WORK FUNCTION OF JELLIUM FROM A DISPLACED SURFACE PROFILE
Solution key

Conventions for all problems. SI units are used, with e > 0. The x axis points out of the metal. The positive background has density n·b(x), with b = 1 for x < 0 and b = 0 for x > 0, so the background edge lies at x = 0. The electron density is n·p(x), where p is continuous and piecewise smooth, p(−∞) = 1 and p(∞) = 0. A prime means d/dx. The surface is neutral: ∫(b − p)dx = 0. The difference b − p falls off fast enough for its first moment to exist. φ(x) is the electrostatic potential energy of an electron, and ε(n) is the kinetic plus exchange-correlation energy per electron of the uniform bulk. Integrals without limits run from −∞ to ∞.

PROBLEM 1 (4 marks). The mean potential energy over the edge

Show that every neutral profile obeys −∫φ p′ dx = φ(0).

Solution. The charge density is en(b − p), and the potential energy of an electron is −e times the electrostatic potential. Poisson's equation therefore reads

φ″ = K(b − p), with K = e²n/ε₀.

Deep in the metal φ′ = 0. Neutrality then gives φ′ = 0 far outside as well.

Let q = b − p. On each side of the edge q′ = −p′, and q vanishes at both infinities. Integration by parts on the two half-lines gives

−∫φ p′ dx = φ(0)[q(0−) − q(0+)] − ∫φ′ q dx.

The bracket is [1 − p(0)] − [−p(0)] = 1. The last integral is

∫φ′ q dx = (1/K)∫φ′φ″ dx = (1/2)[φ′²(∞) − φ′²(−∞)]/K = 0.

Hence −∫φ p′ dx = φ(0). The weight −p′ integrates to 1, so φ averaged with this weight equals φ at the background edge, whatever the shape of the profile.

PROBLEM 2 (4 marks). Kinetic and exchange-correlation energy under a shift

Let G be the kinetic plus exchange-correlation energy as a functional of the electron density. For a thick slab of area A and width w, take as premise G/A = nwε(n) + g, where g belongs to the two edge profiles and does not depend on w.
(a) Find the change of G/A when the right-hand profile is moved rigidly inward by δ.
(b) Express the result through the functional derivative v(x) = δG/δn(x).
(c) Check (b) for G/A = ∫[C N^(5/3) + λN′²/N]dx, where N = n·p(x), C and λ are constants, and N′²/N vanishes at both infinities.

Solution. (a) The new profile is p(x + δ). The number of electrons removed per area is n∫[p(x) − p(x + δ)]dx = nδ. The width falls by δ and g stays the same, so

ΔG/A = −nδ ε(n).

(b) For small δ the density changes by nδp′(x), so ΔG/A = nδ∫v p′ dx. Comparison with (a) gives

∫v p′ dx = −ε(n).

(c) Here v = (5/3)C N^(2/3) + λN′²/N² − 2λN″/N. The first term gives ∫(5/3)C N^(2/3)N′ dx = −C n^(5/3). The gradient terms multiplied by N′ equal −λ(N′²/N)′, which integrates to zero. Division by n gives −C n^(2/3). This is −ε(n), because the gradient term vanishes in the uniform bulk.

PROBLEM 3 (5 marks). The displaced-profile formula

Electrons are removed by shifting the neutral profile rigidly inward by δ. They are placed at rest on a parallel collector plane at a fixed position outside the profile, where φ = φ(∞). The work function is the energy per transferred electron in the limit δ → 0. Find it.

Solution. Per area, nδ electrons are transferred. Three energies enter.

1. Kinetic and exchange-correlation energy: −nδ ε(n), from Problem 2. Electrons at rest on the collector add nothing to it.

2. Energy of the transferred charge in the original potential: to first order in δ it is nδ[φ(∞) + ∫φ p′ dx]. By Problem 1 this equals nδ[φ(∞) − φ(0)].

3. Energy of the transferred charge in its own field: (e²/2ε₀)∫M² dx, where M(x) is the number per area carried across the plane x. M is proportional to δ to leading order and differs from zero between the edge region and the collector. This energy is thus of order δ² and drops out after division by nδ.

The sum divided by nδ is

W_dis = [φ(∞) − φ(0)] − ε(n).

The formula contains the potential step outside the background edge and a bulk energy. The step inside the edge, φ(0) − φ(−∞), does not appear.

PROBLEM 4 (8 marks). Agreement with the bulk expression

Let D = φ(∞) − φ(−∞) be the full surface barrier and μ_b = d(nε)/dn the bulk chemical potential without its electrostatic part. Let W_bulk = D − μ_b.
(a) For an arbitrary neutral profile, find the condition for W_dis = W_bulk.
(b) Show that the profile which makes the total energy stationary satisfies it.
(c) Verify this for the Thomas-Fermi functional, ε = C n^(2/3).

Solution. (a) With μ_b = ε + n dε/dn,

W_bulk − W_dis = [φ(0) − φ(−∞)] − n dε/dn.

The two expressions agree if and only if

φ(0) − φ(−∞) = n dε/dn,

which is the Budd-Vannimenus relation.

(b) Stationary total energy at fixed electron number requires v(x) + φ(x) = μ, with μ constant. Deep in the metal v = μ_b, so μ = φ(−∞) + μ_b. Removing an electron to rest outside costs φ(∞) − μ = D − μ_b, which is W_bulk. Now multiply the stationarity condition by p′ and integrate. Problem 2 gives −ε for the first term, Problem 1 gives −φ(0) for the second, and the right-hand side gives −μ. Therefore

μ = φ(0) + ε(n).

Equating the two forms of μ yields the Budd-Vannimenus relation. For the stationary profile the work functions coincide.

(c) In this model v = v_b p^(2/3), with v_b = (5/3)C n^(2/3). Put y = v/v_b and measure x in units of √(v_b/K). Since φ = μ − v, Poisson's equation becomes y″ = y^(3/2) − b. Its first integrals are

inside: y′²/2 = (2/5)y^(5/2) − y + 3/5,
outside: y′²/2 = (2/5)y^(5/2).

Continuity of y and y′ at the edge gives y(0) = 3/5. Hence φ(0) − φ(−∞) = (1 − 3/5)v_b = (2/5)v_b. On the other side, n dε/dn = (2/3)ε = (2/3)(3/5)v_b = (2/5)v_b, as required. Outside, y → 0, so D = v_b = μ_b and W_bulk = 0. The displaced formula gives (3/5)v_b − (3/5)v_b = 0 as well.

PROBLEM 5 (5 marks). The bulk energy

Let rₛ be defined by (4π/3)(rₛa₀)³ = 1/n, where a₀ is the Bohr radius, and let E_h be the Hartree energy. For the unpolarised electron gas use the Fermi-sphere kinetic energy, the Dirac exchange energy −3e²k_F/(16π²ε₀) per electron, and a model correlation energy −cE_h/(rₛ + r_c) with assumed parameters c = 0.44 and r_c = 7.8. Find ε, n dε/dn, and the density parameter r₀ at which ε is stationary.

Solution. The Fermi wave number is k_F = (3π²n)^(1/3) = κ/(rₛa₀), with κ = (9π/4)^(1/3). The mean kinetic energy is (3/10)ħ²k_F²/m, where m is the electron mass. Together,

ε/E_h = 3κ²/(10rₛ²) − 3κ/(4πrₛ) − c/(rₛ + r_c).

Because n is proportional to rₛ⁻³, n dε/dn = −(rₛ/3)dε/drₛ:

n dε/dn = (E_h/3)[3κ²/(5rₛ²) − 3κ/(4πrₛ) − c rₛ/(rₛ + r_c)²].

The bracket vanishes at r₀ = 4.30, where the second derivative of ε is positive, so ε has a minimum there. Uniform neutral jellium has no electrostatic energy in its bulk, hence r₀ is the equilibrium density parameter of this model. There the Budd-Vannimenus relation reads φ(0) = φ(−∞), and the whole barrier D lies outside the background edge.

PROBLEM 6 (5 marks). A family of profiles

With u = x/ℓ, ℓ > 0 and 0 < a ≤ 1/2, consider

p = 1 − e^u[(1 − a) + (1 − 2a)u] for u < 0,
p = a e^(−u) for u > 0.

Show that the density is positive and the surface neutral. Find the potential steps inside and outside the edge, and the value of a that satisfies the Budd-Vannimenus relation.

Solution. Both branches give p(0) = a. For u < 0 the term (1 − 2a)u is not positive, so p ≥ 1 − (1 − a)e^u > a > 0.

The electron deficit inside, in units of nℓ, is (1 − a) − (1 − 2a) = a. The spill-out is also a, so the surface is neutral.

Integrating Poisson's equation twice with φ(−∞) = 0 gives

φ = Kℓ² e^u[(3a − 1) + (1 − 2a)u] for u < 0,
φ = Kℓ²[(3a − 1) + a(1 − e^(−u))] for u > 0.

The steps are therefore

inside: φ(0) − φ(−∞) = Kℓ²(3a − 1),
outside: φ(∞) − φ(0) = Kℓ² a,
total: D = Kℓ²(4a − 1).

Setting the inside step equal to n dε/dn gives

a* = (1/3)[1 + (n dε/dn)/(Kℓ²)],

which is admissible when 0 < a* ≤ 1/2. At fixed n and ℓ, W_dis changes with a at the rate Kℓ², and W_bulk at the rate 4Kℓ². An error in a thus enters W_bulk with four times the weight it has in W_dis.

PROBLEM 7 (9 marks). Application to a jellium model of sodium

Represent Na by jellium with an assumed density parameter rₛ = 4.1, close to the r₀ of Problem 5. Use the profiles of Problem 6 with an assumed decay length ℓ = 0.06 nm.
(a) Evaluate the bulk quantities and Kℓ².
(b) Compare W_dis and W_bulk for the simple exponential profile, a = 1/2.
(c) Repeat for the profile with a = a*.
(d) Give the work function of the model at rₛ = r₀, with the same ℓ.

Solution. Sums are formed before rounding.

(a) The electron density is n = 2.34 × 10²² cm⁻³. The formulas of Problem 5 give

ε = -2.258 eV,
n dε/dn = 0.063 eV,
μ_b = ε + n dε/dn = -2.195 eV.

The derivative is positive because rₛ is smaller than r₀: the model gas is denser than at its equilibrium. The electrostatic scale is Kℓ² = 1.523 eV.

(b) For a = 1/2 the inside and outside steps are equal, 0.761 eV each. Then

W_dis = Kℓ²/2 − ε = 3.020 eV,
W_bulk = Kℓ² − μ_b = 3.718 eV.

They differ by 0.698 eV. This is the amount by which the inside step exceeds n dε/dn, as Problem 4(a) requires. The exponential profile therefore violates the Budd-Vannimenus relation and is not the stationary profile of the model.

(c) The relation fixes a* = 0.347, which lies in the admissible range. The outside step is Kℓ²a* = 0.529 eV and the full barrier is D = 0.592 eV. Now

W_dis = Kℓ²a* − ε = 2.787 eV,
W_bulk = D − μ_b = 2.787 eV.

The two agree. In closed form,

W = (1/3)[Kℓ² + n dε/dn] − ε.

Going from a = 1/2 to a* lowers W_dis by 0.233 eV and W_bulk by 0.931 eV, in the ratio 1 to 4 found in Problem 6. Satisfying the relation makes the two expressions equal; it does not by itself make the profile stationary, so W still depends on the assumed ℓ.

The lines for W_dis and W_bulk cross at a* = 0.347 when both are plotted against a, with rₛ = 4.1 and ℓ = 0.06 nm held fixed. W_bulk is four times as steep, so it lies below W_dis for smaller a and above it for larger a.

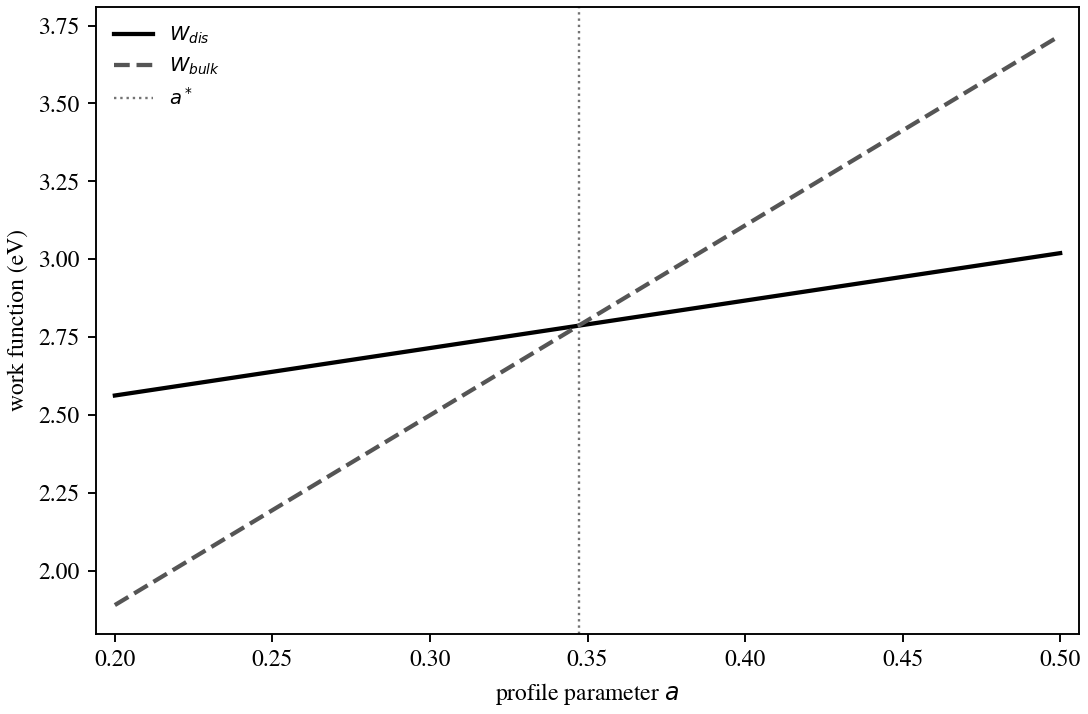

(d) At r₀ the derivative dε/dn vanishes and a* = 1/3. The inside step is zero, μ_b = ε, and

W = D − ε = Kℓ²/3 − ε = 2.702 eV,

with K and ε taken at r₀.

Final result: W = [φ(∞) − φ(0)] − ε(n). For the jellium model of Na with the assumed rₛ and ℓ and the profile a*, W = 2.787 eV.